# Departure from the interval rule in $p^2$ and $p^4$

## Result

Let $E_J$ be the level that becomes ${}^3P_J$ as the spin-orbit parameter $\zeta$ goes to zero, and let $x=\zeta/F_2$. Then

$$\frac{E_2-E_1}{E_1-E_0}=2\left[1\mp\frac{7}{20}\frac{\zeta}{F_2}+O(x^2)\right],$$

with the upper sign for $p^2$ and the lower for $p^4$. The Landé interval rule gives 2.

## Premises and conventions

- One configuration of equivalent $p$ electrons outside closed shells. All $p$ electrons share one radial function.
- $\zeta>0$ and $F_2=F^2/25>0$, where $F^2$ is the Slater integral of rank 2.
- Apart from constants,

$$H=V+\zeta\sum_i \mathbf l_i\cdot\mathbf s_i,\qquad V=25F_2\sum_{i<k}P_2(\cos\omega_{ik}).$$

Angular momenta are in units of $\hbar$, and $\omega_{ik}$ is the angle between the directions of electrons $i$ and $k$. Rank 0 of the multipole expansion gives a constant. Rank 1 vanishes by parity, and ranks above 2 vanish between $l=1$ states.

**One-electron operators.** Let $C_{q}=\sqrt{4\pi/5}\,Y_{2q}$ and $\kappa_q=5C_q$, restricted to the $p$ shell. The addition theorem gives

$$V=F_2\sum_{i<k}\sum_q\kappa_q(i)\,\kappa_q^\dagger(k).$$

In the Condon-Shortley phase convention the elements $\langle m|\kappa_q|m'\rangle$ are

- $\langle0|\kappa_0|0\rangle=2$ and $\langle\pm1|\kappa_0|\pm1\rangle=-1$;
- $\langle1|\kappa_1|0\rangle=\sqrt3$ and $\langle0|\kappa_1|{-1}\rangle=-\sqrt3$;
- $\langle1|\kappa_2|{-1}\rangle=-\sqrt6$.

The rest follow from $\kappa_{-q}=(-1)^q\kappa_q^\dagger$. The operator $\sum_q\kappa_q\kappa_q^\dagger$ is rotation invariant, hence a number on the $p$ shell. The state $m=0$ gives $4+3+3=10$.

**From $p^2$ to $p^4$.** With $K_q=\sum_i\kappa_q(i)$ and $N$ electrons,

$$V=\frac{F_2}{2}\sum_qK_qK_q^\dagger-5NF_2 .$$

Let $T$ be time reversal and let $h_a^\dagger=a_{Ta}$ create a hole. For $g=\mathbf l\cdot\mathbf s$ and for $g=\kappa_q$ we have $\langle Ta|g|Tb\rangle=\langle b|g|a\rangle$ and $\operatorname{Tr}g=0$. Therefore

$$\sum_{ab}\langle a|g|b\rangle a_a^\dagger a_b=-\sum_{ab}\langle b|g|a\rangle h_b^\dagger h_a .$$

1. The spin-orbit term changes sign.
2. Each $K_q$ changes sign, so $\sum_qK_qK_q^\dagger$ keeps its form.
3. The components of $\mathbf j$ are odd under $T$. This second sign cancels the first, so the label $J$ is kept.

Four electrons are two holes. Hence

$$E_J(p^4;\zeta)=E_J(p^2;-\zeta)-10F_2 .$$

The constant drops out of intervals. Both routes below find the $p^2$ levels for either sign of $\zeta$, and then use this relation.

## Route 1: perturbation theory in $LS$ coupling

**Step 1. Term energies.** Let $\mathbf n$ be the direction of an electron and $t_{ij}=n_in_j-\delta_{ij}/3$. Then

$$P_2(\cos\omega_{12})=\frac32\sum_{ij}t_{ij}(1)\,t_{ij}(2).$$

By the Wigner-Eckart theorem, within $l=1$,

$$t_{ij}=c\,q_{ij},\qquad q_{ij}=\tfrac12(l_il_j+l_jl_i)-\tfrac23\delta_{ij}.$$

For $m=0$ the $zz$ component reads $\frac35-\frac13=-\frac23c$, so $c=-\frac25$.

Put $\Lambda=\mathbf l_1\cdot\mathbf l_2$. The commutation relations give

$$\sum_{ij}q_{ij}(1)q_{ij}(2)=\Lambda^2+\tfrac12\Lambda-\tfrac43,$$

and therefore

$$V=6F_2\left(\Lambda^2+\tfrac12\Lambda-\tfrac43\right),\qquad \Lambda=\tfrac12L(L+1)-2 .$$

Orbital states with $L=0,2$ are symmetric and take $S=0$. The state $L=1$ is antisymmetric and takes $S=1$.

| Term | $\Lambda$ | $V/F_2$ |
|---|---|---|
| ${}^3P$ | $-1$ | $-5$ |
| ${}^1D$ | $1$ | $1$ |
| ${}^1S$ | $-2$ | $10$ |

The gaps from ${}^3P$ are $6F_2$ to ${}^1D$ and $15F_2$ to ${}^1S$.

**Step 2. Split the spin-orbit term.**

$$\zeta(\mathbf l_1\cdot\mathbf s_1+\mathbf l_2\cdot\mathbf s_2)=\frac\zeta2\,\mathbf L\cdot\mathbf S+D,\qquad D=\frac\zeta2(\mathbf l_1-\mathbf l_2)\cdot(\mathbf s_1-\mathbf s_2).$$

The vector $\mathbf s_1-\mathbf s_2$ is odd under spin exchange, so $D$ connects singlets with triplets and has no triplet-triplet element. In first order ${}^3P_J$ shifts by

$$\frac\zeta4\,[J(J+1)-4]=-\zeta,\ -\frac\zeta2,\ +\frac\zeta2\qquad(J=0,1,2).$$

**Step 3. Mixing at $J=0$.** On ${}^1S_0$ both $\mathbf L$ and $\mathbf S$ give zero. Hence $\mathbf l_1-\mathbf l_2$ acts as $2\mathbf l_1$, and $\mathbf s_1-\mathbf s_2$ as $2\mathbf s_1$:

$$D\,|{}^1S_0\rangle=2\zeta\,\mathbf l_1\cdot\mathbf s_1|{}^1S_0\rangle .$$

By isotropy $\langle l_{1i}l_{1j}\rangle=\frac23\delta_{ij}$ and $\langle s_{1i}s_{1j}\rangle=\frac14\delta_{ij}$ in this state. The squared norm is

$$4\zeta^2\cdot3\cdot\tfrac23\cdot\tfrac14=2\zeta^2 .$$

The image is a triplet with $J=0$, and $p^2$ has one such state. So $|\langle{}^3P_0|D|{}^1S_0\rangle|=\sqrt2\,\zeta$.

**Step 4. Mixing at $J=2$.** Take $M=2$:

$$|{}^1D_2\rangle=|1,1\rangle\,\frac{|\uparrow\downarrow\rangle-|\downarrow\uparrow\rangle}{\sqrt2}.$$

The raising and $z$ parts of $\mathbf l_1-\mathbf l_2$ give zero on $|1,1\rangle$. For the remaining part,

- $(l_{1-}-l_{2-})|1,1\rangle=\sqrt2\,(|0,1\rangle-|1,0\rangle)$;
- $(s_{1+}-s_{2+})$ on the spin singlet gives $-\sqrt2\,|\uparrow\uparrow\rangle$.

With the factor $\frac\zeta2\cdot\frac12$,

$$D|{}^1D_2\rangle=\frac{\zeta}{\sqrt2}\,\frac{|1,0\rangle-|0,1\rangle}{\sqrt2}|\uparrow\uparrow\rangle=\frac{\zeta}{\sqrt2}|{}^3P_2\rangle .$$

**Step 5. Second order.** The level ${}^3P_1$ has no partner with $J=1$ in $p^2$. The other two shift by

$$\Delta_0=-\frac{2\zeta^2}{15F_2},\qquad \Delta_2=-\frac{\zeta^2/2}{6F_2}=-\frac{\zeta^2}{12F_2}.$$

**Step 6. Ratio.** To second order in $\zeta$,

$$E_2-E_1=\zeta\left(1-\frac{x}{12}\right),\qquad E_1-E_0=\frac\zeta2\left(1+\frac{4x}{15}\right),$$

$$\frac{E_2-E_1}{E_1-E_0}=2\left[1-\left(\frac1{12}+\frac4{15}\right)x+O(x^2)\right]=2\left[1-\frac{7x}{20}+O(x^2)\right].$$

For $p^4$ put $-x$ for $x$, which gives $+\frac{7}{20}x$. $\blacksquare$

The repulsion at $J=0$ supplies $\frac{16}{21}$ of the coefficient, and that at $J=2$ supplies $\frac5{21}$.

## Route 2: closed roots in $jj$ coupling

Here the spin-orbit term is diagonal and $V$ mixes the states. No $LS$ term energy is used.

**Step 1. Spin-orbit energies.** From $\frac\zeta2[j(j+1)-2-\frac34]$, an electron has $\frac\zeta2$ for $j=\frac32$ and $-\zeta$ for $j=\frac12$. The Pauli principle leaves

| Configuration | $J$ | Spin-orbit energy |
|---|---|---|
| $(\frac32)^2$ | 0, 2 | $\zeta$ |
| $(\frac32,\frac12)$ | 1, 2 | $-\frac\zeta2$ |
| $(\frac12)^2$ | 0 | $-2\zeta$ |

**Step 2. $V$ at $J=0$.** The normalised, antisymmetric pair state is

$$|jj;0\rangle=\frac1{\sqrt{2j+1}}\sum_m|jm\rangle\otimes T|jm\rangle .$$

Since $TC_qT^{-1}=C_q^\dagger$, the factor from electron 2 is the complex conjugate of that from electron 1:

$$\langle j'j';0|V|jj;0\rangle=\frac{F_2\,S_{j'j}}{\sqrt{(2j'+1)(2j+1)}},\qquad S_{j'j}=\sum_{mm'q}|\langle j'm'|\kappa_q|jm\rangle|^2 .$$

The sum rule gives 10 per initial state.

- A rank-2 operator has no element within $j=\frac12$, so $S_{\frac12\frac12}=0$.
- The two states of $j=\frac12$ then give $S_{\frac32\frac12}=20$.
- The four states of $j=\frac32$ give $40=S_{\frac32\frac32}+S_{\frac12\frac32}$, so $S_{\frac32\frac32}=20$.

In the order $(\frac32)^2,(\frac12)^2$,

$$\frac{H_{J=0}}{F_2}=\begin{pmatrix}5+x&5\sqrt2\\5\sqrt2&-2x\end{pmatrix}.$$

**Step 3. $V$ at $J=2$.** Write the $|jm\rangle$ states as

$$u=|\tfrac32,\tfrac32\rangle=|1\uparrow\rangle,$$

$$v=|\tfrac32,\tfrac12\rangle=\sqrt{\tfrac23}\,|0\uparrow\rangle+\sqrt{\tfrac13}\,|1\downarrow\rangle,$$

$$w=|\tfrac12,\tfrac12\rangle=\sqrt{\tfrac23}\,|1\downarrow\rangle-\sqrt{\tfrac13}\,|0\uparrow\rangle .$$

For $M=2$ each of the two configurations has one determinant: $\{u,v\}$ and $\{u,w\}$. The needed elements are

- $\langle u|\kappa_0|u\rangle=-1$, $\langle v|\kappa_0|v\rangle=1$, $\langle w|\kappa_0|w\rangle=0$;
- $\langle v|\kappa_0|w\rangle=-\sqrt2$;
- $\langle u|\kappa_1|v\rangle=\sqrt2$, $\langle u|\kappa_1|w\rangle=-1$.

Direct minus exchange terms, in units of $F_2$:

- $\{u,v\}$ diagonal: $(-1)(1)-2=-3$;
- $\{u,w\}$ diagonal: $0-1=-1$;
- off-diagonal: $(-1)(-\sqrt2)-(-1)(\sqrt2)=2\sqrt2$.

$$\frac{H_{J=2}}{F_2}=\begin{pmatrix}-3+x&2\sqrt2\\2\sqrt2&-1-\frac x2\end{pmatrix}.$$

**Step 4. $V$ at $J=1$.** Let $\bar w=|\frac12,-\frac12\rangle$, which contains $|{-1}\uparrow\rangle$ with weight $\frac23$. For $M=1$ the configuration $(\frac32,\frac12)$ has the determinants $\{u,\bar w\}$ and $\{v,w\}$. Their direct terms vanish, and the exchange terms are $\frac23\cdot6=4$ and $2$. The trace $-6$ is the sum of the $J=2$ and $J=1$ values. The $J=2$ value is $-1$, so the $J=1$ value is $-5$:

$$\frac{E_1}{F_2}=-5-\frac x2 .$$

**Step 5. Roots.** As $x\to0$ the lower roots at $J=0$ and $J=2$ meet $E_1$ at $-5F_2$, so they are $E_0$ and $E_2$:

$$\frac{E_0}{F_2}=\frac12\left[5-x-\sqrt{(15+x)^2+8x^2}\right],$$

$$\frac{E_2}{F_2}=\frac12\left[-4+\frac x2-\sqrt{\left(6-\frac x2\right)^2+2x^2}\right].$$

**Step 6. Expansion.** From $\sqrt{a^2+b}=a+b/(2a)+O(b^2)$ with $b\propto x^2$,

$$\frac{E_0}{F_2}=-5-x-\frac{2x^2}{15}+\frac{2x^3}{15^2}+O(x^4),$$

$$\frac{E_2}{F_2}=-5+\frac x2-\frac{x^2}{12}-\frac{x^3}{12^2}+O(x^4).$$

The ratio of intervals is

$$\frac{E_2-E_1}{E_1-E_0}=2\,\frac{1-\frac{x}{12}-\frac{x^2}{12^2}+O(x^3)}{1+\frac{4x}{15}-\frac{4x^2}{15^2}+O(x^3)}=2\left[1-\frac{7x}{20}+\frac{5x^2}{48}+O(x^3)\right].$$

For $p^4$ the linear term changes sign and the quadratic term stays. $\blacksquare$

The interval ratio from the closed roots is compared with its series through the linear term, for $p^2$ and $p^4$, as a function of $x=\zeta/F_2$. Both ratios start from the Landé value 2 at small $x$, and the $p^2$ ratio falls while the $p^4$ ratio rises. In both cases the closed ratio bends upward from its straight line, as the common positive quadratic term requires.

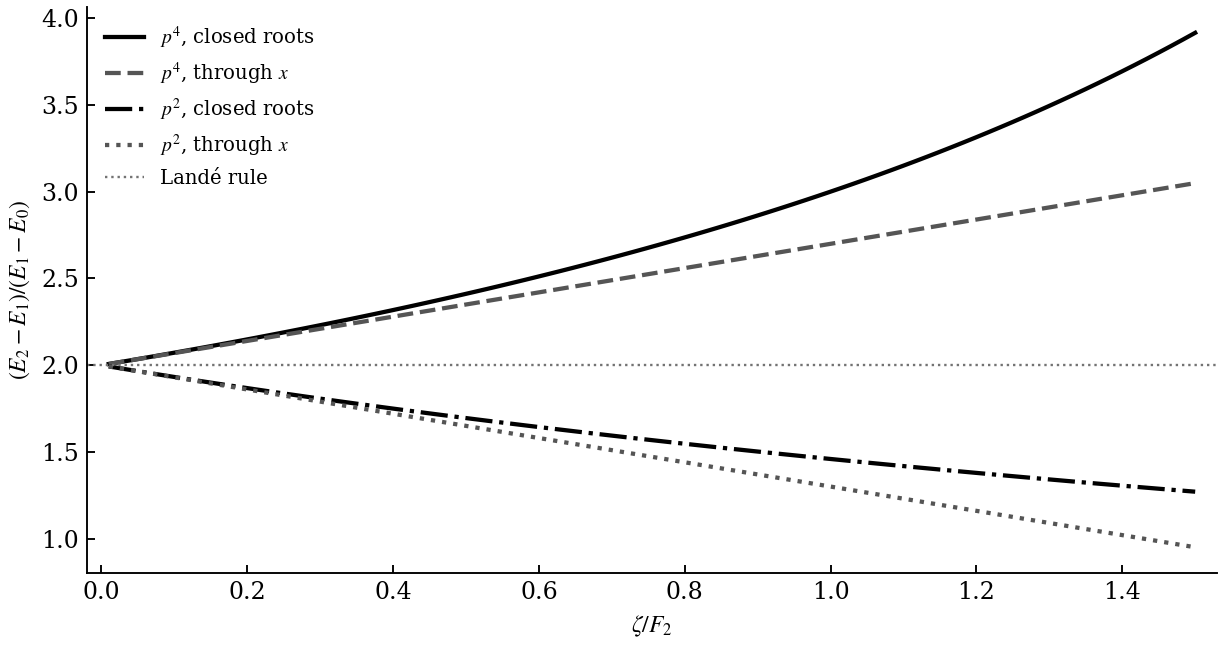

## Numbers for a model of Ge I $4p^2$

Take a model $4p^2$ configuration with assumed parameters $F_2=$ 1000 cm$^{-1}$ and $\zeta=$ 900 cm$^{-1}$, where energies are given as wavenumbers $E/(hc)$. Then $x=$ 0.900. The $p^4$ column uses the same assumed parameters for a model $p^4$ configuration. The intervals and the first ratio come from the closed roots.

| Quantity | $p^2$ | $p^4$ |
|---|---|---|
| $E_1-E_0$ (cm$^{-1}$) | 551 | −336 |
| $E_2-E_1$ (cm$^{-1}$) | 828 | −962 |
| Ratio, closed roots | 1.50 | 2.86 |
| Ratio, through $x$ | 1.37 | 2.63 |
| Ratio, through $x^2$ | 1.54 | 2.80 |

The closed ratio lies below 2 for $p^2$ and above 2 for $p^4$. In both columns the quadratic term brings the series closer to the closed ratio. These values belong to the model.

## What each route assumes

**Both routes.** A single configuration, one radial function, the Coulomb interaction within the $p$ shell, and the one-electron spin-orbit term. Both take the $p^4$ result from the hole relation.

**Route 1.** The spin-orbit term is a perturbation on separated $LS$ terms, so $\zeta/F_2$ is a small expansion parameter from the start. Second-order energies fix the linear term of the ratio.

**Route 2.** The $2\times2$ blocks are solved for any $\zeta/F_2$ within the premises. Smallness of $\zeta/F_2$ enters at the expansion in Step 6. The matrix elements rest on rotation and time-reversal symmetry and on the antisymmetry of the pair states.